\section{Dark-current distribution of pixels with exponential defect amplitudes}

\subsection{Premises and conventions}

The dark current of a pixel is written as a baseline, common to all pixels, plus the contribution of discrete generation defects. The baseline is subtracted, and $I\ge 0$ denotes the remaining defect current, counted in electrons per second. It is a fixed rate belonging to the pixel. The shot noise of a single exposure and the noise of the readout chain are not part of $I$. The distribution sought is that of $I$ over the population of pixels. It follows from four premises.

\begin{enumerate}
\item The number $N$ of defects in a pixel is Poisson distributed with mean $m>0$,
\begin{equation}
\Pr(N=n)=e^{-m}\frac{m^n}{n!},\qquad n=0,1,2,\dots
\label{eq:poisson}
\end{equation}
\item Each defect $j$ contributes a current $A_j$, its amplitude, with the exponential density
\begin{equation}
f_1(A)=\frac{1}{a}\,e^{-A/a},\qquad A\ge 0,
\label{eq:expo}
\end{equation}
so that $a>0$ is the mean amplitude.
\item The amplitudes are independent of each other and of $N$.
\item The contributions add:
\begin{equation}
I=\sum_{j=1}^{N}A_j ,\qquad I=0\ \text{ if } N=0 .
\label{eq:sum}
\end{equation}
\end{enumerate}

A random sum of this form has a compound Poisson distribution. Since a pixel without defects has $I=0$ with certainty, the distribution contains a point mass at zero. It is written with a delta function $\delta(I)$, under the convention that integrals over $I\ge0$ include its full weight. The symbol $\mathcal{I}_1$ denotes the modified Bessel function of the first kind and order one, defined by its series
\begin{equation}
\mathcal{I}_1(y)=\sum_{k=0}^{\infty}\frac{1}{k!\,(k+1)!}\left(\frac{y}{2}\right)^{2k+1}.
\label{eq:bessel}
\end{equation}

\subsection{The current of a pixel with $n$ defects}

Let $f_n(I)$ be the density of the sum of $n$ independent amplitudes. The claim is
\begin{equation}
f_n(I)=\frac{I^{\,n-1}}{a^n\,(n-1)!}\,e^{-I/a},\qquad n\ge 1 .
\label{eq:erlang}
\end{equation}
For $n=1$ this is Eq.~\eqref{eq:expo}. Suppose that it holds for some $n$. The density of a sum of two independent non-negative variables is the convolution of their densities, so one further defect gives
\begin{align}
f_{n+1}(I)&=\int_0^I f_n(u)\,f_1(I-u)\,du \nonumber\\
&=\frac{1}{a^{n+1}(n-1)!}\int_0^I u^{n-1}e^{-u/a}\,e^{-(I-u)/a}\,du .
\end{align}
The two exponentials multiply to $e^{-I/a}$, which does not depend on $u$. The remaining integral is $\int_0^I u^{n-1}du=I^n/n$, and therefore
\begin{equation}
f_{n+1}(I)=\frac{I^{\,n}}{a^{n+1}\,n!}\,e^{-I/a}.
\end{equation}
This is Eq.~\eqref{eq:erlang} with $n$ replaced by $n+1$, which completes the induction.

\subsection{Averaging over the number of defects}

By the law of total probability, the distribution of $I$ is the average of the conditional distributions, weighted with Eq.~\eqref{eq:poisson}. The term $n=0$ supplies the point mass:
\begin{equation}
P(I)=e^{-m}\delta(I)+P_{\mathrm c}(I),\qquad
P_{\mathrm c}(I)=\sum_{n=1}^{\infty}e^{-m}\frac{m^n}{n!}\,f_n(I).
\label{eq:mixture}
\end{equation}
Inserting Eq.~\eqref{eq:erlang} and writing $I^{n-1}=I^n/I$ for $I>0$ gives
\begin{equation}
P_{\mathrm c}(I)=\frac{e^{-m-I/a}}{I}\sum_{n=1}^{\infty}\frac{z^n}{n!\,(n-1)!},
\qquad z=\frac{mI}{a}.
\label{eq:series}
\end{equation}
The sum is brought to the form of Eq.~\eqref{eq:bessel} by setting $n=k+1$ and taking out a factor $\sqrt z$:
\begin{equation}
\sum_{n=1}^{\infty}\frac{z^n}{n!\,(n-1)!}
=\sqrt z\,\sum_{k=0}^{\infty}\frac{(\sqrt z\,)^{2k+1}}{k!\,(k+1)!}
=\sqrt z\;\mathcal{I}_1\!\left(2\sqrt z\,\right).
\label{eq:sumbessel}
\end{equation}
The prefactor becomes $\sqrt z/I=\sqrt{m/(aI)}$. The distribution of the defect current is thus
\begin{equation}
\boxed{\;P(I)=e^{-m}\delta(I)+e^{-m-I/a}\sqrt{\frac{m}{aI}}\;
\mathcal{I}_1\!\left(2\sqrt{\frac{mI}{a}}\right)\;}
\label{eq:result}
\end{equation}
where the second term applies for $I>0$.

The normalization follows from Eq.~\eqref{eq:mixture}. All terms are non-negative, so sum and integral may be interchanged, and each $f_n$ integrates to one:
\begin{equation}
\int_0^\infty P_{\mathrm c}(I)\,dI=e^{-m}\sum_{n=1}^\infty\frac{m^n}{n!}=1-e^{-m}.
\end{equation}
Together with the weight $e^{-m}$ of the point mass the total is one.

\subsection{Transform, mean and variance}

For $t<1/a$ the moment generating function of one amplitude is
\begin{equation}
\int_0^\infty e^{tA}\,\frac{e^{-A/a}}{a}\,dA=\frac{1}{1-at}.
\end{equation}
Independence turns the generating function of a sum of $n$ amplitudes into the $n$th power of this expression. Averaging over $N$ gives an exponential series:
\begin{equation}
\left\langle e^{tI}\right\rangle
=e^{-m}\sum_{n=0}^{\infty}\frac{1}{n!}\left(\frac{m}{1-at}\right)^{n}
=\exp\!\left(\frac{m}{1-at}-m\right)
=\exp\!\left(\frac{mat}{1-at}\right).
\label{eq:mgf}
\end{equation}
The cumulants $\kappa_k$ are defined by $\ln\langle e^{tI}\rangle=\sum_{k\ge1}\kappa_k t^k/k!$. For $|t|<1/a$ the geometric series gives
\begin{equation}
\frac{mat}{1-at}=m\sum_{k=1}^\infty a^k t^k
\quad\Longrightarrow\quad \kappa_k=k!\,m\,a^k .
\label{eq:cumulants}
\end{equation}
The first two cumulants are the mean and the variance,
\begin{equation}
\langle I\rangle=ma,\qquad \sigma_I^2=2ma^2 ,
\label{eq:moments}
\end{equation}
and the third yields the skewness
\begin{equation}
\frac{\kappa_3}{\kappa_2^{3/2}}=\frac{6ma^3}{(2ma^2)^{3/2}}=\frac{3}{\sqrt{2m}} .
\label{eq:skew}
\end{equation}

The factor 2 in the variance has two equal sources. The law of total variance reads
\begin{equation}
\sigma_I^2=\langle N\rangle\,\mathrm{Var}(A)+\mathrm{Var}(N)\,\langle A\rangle^2=ma^2+ma^2 ,
\end{equation}
because an exponential variable has variance $a^2$ and a Poisson variable has variance $m$. The spread of the amplitudes and the fluctuation of the defect number contribute the same amount.

Equation~\eqref{eq:moments} can be solved for the two parameters:
\begin{equation}
a=\frac{\sigma_I^2}{2\langle I\rangle},\qquad m=\frac{2\langle I\rangle^2}{\sigma_I^2}.
\end{equation}
Within the model, the population mean and variance of the baseline-free current therefore determine both the defect number and the mean amplitude.

Equation~\eqref{eq:mgf} also gives the distribution for binned pixels. If the currents of $q$ independent pixels with equal $m$ and $a$ are added, their generating functions multiply, and $m$ is replaced by $qm$ while $a$ is unchanged. The binned current obeys Eq.~\eqref{eq:result} with these parameters.

\subsection{Shape of the continuous part}

With the dimensionless current $x=I/a$ and the function
\begin{equation}
B(z)=\frac{\mathcal{I}_1(2\sqrt z\,)}{\sqrt z}=\sum_{k=0}^\infty\frac{z^k}{k!\,(k+1)!},
\end{equation}
the continuous part takes the form
\begin{equation}
P_{\mathrm c}(I)=\frac{m}{a}\,e^{-m-x}\,B(mx).
\label{eq:shape}
\end{equation}
Since $B(0)=1$, the density tends to the finite value $me^{-m}/a$ as $I\to0^+$. The inverse square root in Eq.~\eqref{eq:result} is cancelled by the Bessel function.

Differentiating the series term by term gives
\begin{equation}
B'(z)=\sum_{k=0}^\infty\frac{z^k}{k!\,(k+2)!}
=\sum_{k=0}^\infty\frac{1}{k+2}\,\frac{z^k}{k!\,(k+1)!}\le\frac12\,B(z),
\label{eq:bprime}
\end{equation}
because $1/(k+2)\le1/2$. Two consequences follow. First, the logarithmic slope of the density is
\begin{equation}
\frac{d\ln P_{\mathrm c}}{dx}=-1+m\,\frac{B'(mx)}{B(mx)}\le-1+\frac m2 ,
\end{equation}
so the density decreases for all $I>0$ if $m<2$. At $x=0$ equality holds, so for $m>2$ the density first rises. Second, integrating $B'/B\le1/2$ from $0$ to $z$, and noting that $B$ increases from $1$, gives
\begin{equation}
1\le B(z)\le e^{z/2}.
\label{eq:bounds}
\end{equation}

A maximum at non-zero current appears in the curves for $m=4$ and $m=8$, whereas those for $m=1$ and $m=2$ only fall. The plot shows the continuous part as $aP_{\mathrm c}$ against $I/a$, so that $m$ is the only parameter; the point mass at $I=0$ is left out. The curve for $m=2$ starts with a horizontal tangent and marks the boundary between the two shapes.

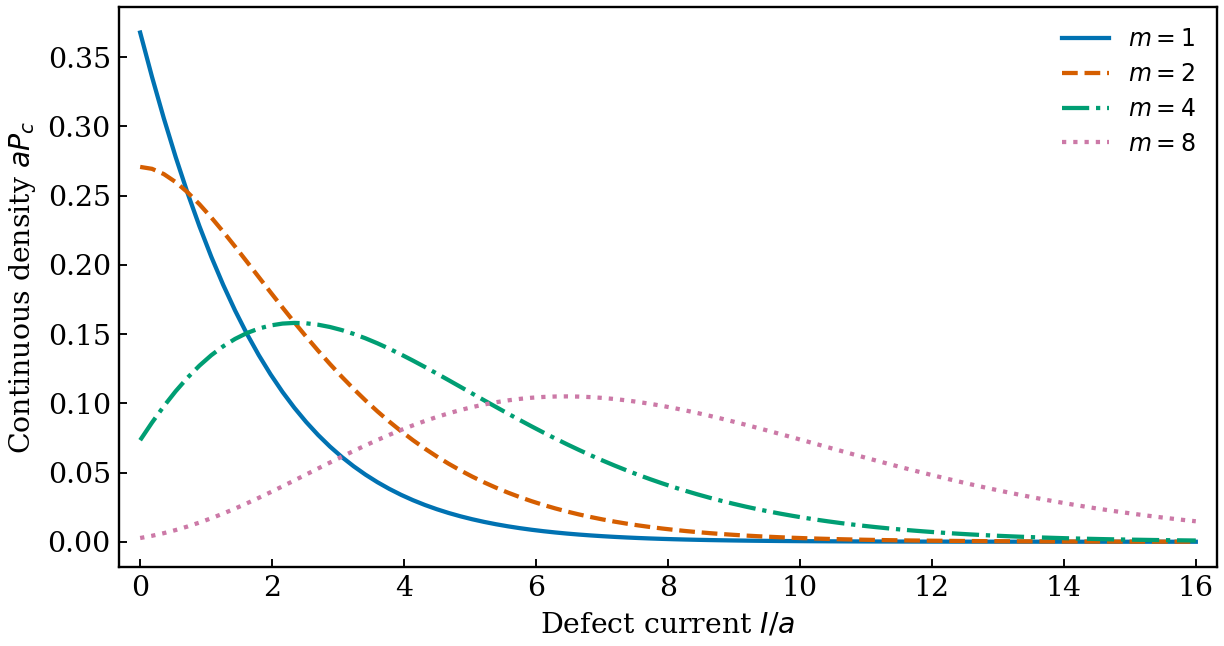

The series also gives the number of defects behind a current $I>0$. By Bayes' theorem, the probability of $N=n$ at given $I$ is proportional to the $n$th term of Eq.~\eqref{eq:series}. The ratio of successive terms is
\begin{equation}
\frac{\Pr(N=n+1\,|\,I)}{\Pr(N=n\,|\,I)}=\frac{mI/a}{n(n+1)} .
\end{equation}
For $n=1$ this equals one at $I=2a/m$. Below that current a single defect is more probable than a pair, and above it a pair is more probable than a single defect.

\subsection{Fraction of hot pixels}

A pixel is called hot if $I>I_{\mathrm c}$, with a chosen threshold $I_{\mathrm c}>0$, and $x_{\mathrm c}=I_{\mathrm c}/a$. The probability that $n$ defects together exceed the threshold follows from Eq.~\eqref{eq:erlang} with $I=at$:
\begin{equation}
Q_n(x_{\mathrm c})=\frac{1}{(n-1)!}\int_{x_{\mathrm c}}^\infty t^{n-1}e^{-t}\,dt .
\label{eq:qn}
\end{equation}
Integration by parts gives $Q_{n+1}(x)=Q_n(x)+x^ne^{-x}/n!$ with $Q_1(x)=e^{-x}$, so $Q_n$ grows with $n$. Averaging over $N$ gives the hot fraction
\begin{equation}
S=\Pr(I>I_{\mathrm c})=e^{-m}\sum_{n=1}^\infty\frac{m^n}{n!}\,Q_n(x_{\mathrm c}).
\label{eq:tail}
\end{equation}
Integrating Eq.~\eqref{eq:shape} with the bounds \eqref{eq:bounds} encloses this fraction for $m<2$:
\begin{equation}
m\,e^{-m-x_{\mathrm c}}\le S\le\frac{m\,e^{-m-(1-m/2)x_{\mathrm c}}}{1-m/2}.
\label{eq:tailbounds}
\end{equation}
The lower bound is the contribution of pixels with one defect. At fixed $x_{\mathrm c}$ the ratio of the bounds tends to one as $m\to0$, so that $S/m\to e^{-x_{\mathrm c}}$. In this limit the hot pixels reproduce the amplitude distribution of single defects.

The probability that a hot pixel contains one defect is
\begin{equation}
\Pr(N=1\,|\,I>I_{\mathrm c})=\frac{m\,e^{-m-x_{\mathrm c}}}{S}.
\label{eq:one}
\end{equation}
Because $Q_n>Q_1$ for $n>1$, this is smaller than the corresponding probability among all defective pixels, $\Pr(N=1\,|\,N\ge1)=m/(e^m-1)$. Selecting hot pixels enriches multiple defects.

The share $G$ of the total defect current that hot pixels carry requires one more factor of $I$ under the integral. For $n$ defects, Eq.~\eqref{eq:erlang} gives
\begin{equation}
\int_{I_{\mathrm c}}^\infty I f_n(I)\,dI
=\frac{a}{(n-1)!}\int_{x_{\mathrm c}}^\infty t^n e^{-t}\,dt
=a\,n\,Q_{n+1}(x_{\mathrm c}).
\end{equation}
Averaging over $N$, dividing by $\langle I\rangle=ma$ and setting $n=k+1$ yields
\begin{equation}
G=\frac{e^{-m}}{m}\sum_{n=1}^\infty\frac{m^n}{n!}\,n\,Q_{n+1}(x_{\mathrm c})
=e^{-m}\sum_{k=0}^\infty\frac{m^k}{k!}\,Q_{k+2}(x_{\mathrm c}).
\label{eq:share}
\end{equation}

\subsection{Numerical illustration: a small pixel with rare hot defects}

Consider a model silicon image sensor of 10⁶ small pixels with a mean of $m=$ 0.01 defects per pixel. The mean defect amplitude is assumed to be $a=$ 200 electrons per second, and the threshold for a hot pixel is set at $I_{\mathrm c}=$ 1000 electrons per second, so that $x_{\mathrm c}=$ 5. The numbers below are results for this model.

The point mass in Eq.~\eqref{eq:result} contains a fraction 0.9900 of the pixels. Equation~\eqref{eq:moments} gives a mean defect current of 2 electrons per second and a standard deviation of 28.3 electrons per second. The skewness from Eq.~\eqref{eq:skew} is 21.2. The standard deviation exceeds the mean by the factor $\sqrt{2/m}=$ 14.1.

The hot fraction from Eq.~\eqref{eq:tail} is $S=$ 6.873 × 10⁻⁵. It lies between the bounds 6.671 × 10⁻⁵ and 6.874 × 10⁻⁵ of Eq.~\eqref{eq:tailbounds}. By linearity of the expectation, the expected number of hot pixels in the array is the number of pixels times $S$, which is 68.7.

According to Eq.~\eqref{eq:one}, a hot pixel contains one defect with probability 0.971, compared with 0.995 for a defective pixel chosen without regard to its current. A pair of defects becomes more probable than a single defect at currents above $2a/m=$ 40000 electrons per second.

Equation~\eqref{eq:share} gives the share of the total defect current carried by the hot pixels as $G=$ 0.0413. Their mean current is $maG/S=$ 1201 electrons per second. For one exponential defect the mean current above the threshold would be $I_{\mathrm c}+a=$ 1200 electrons per second, and the excess over this value comes from hot pixels with more than one defect.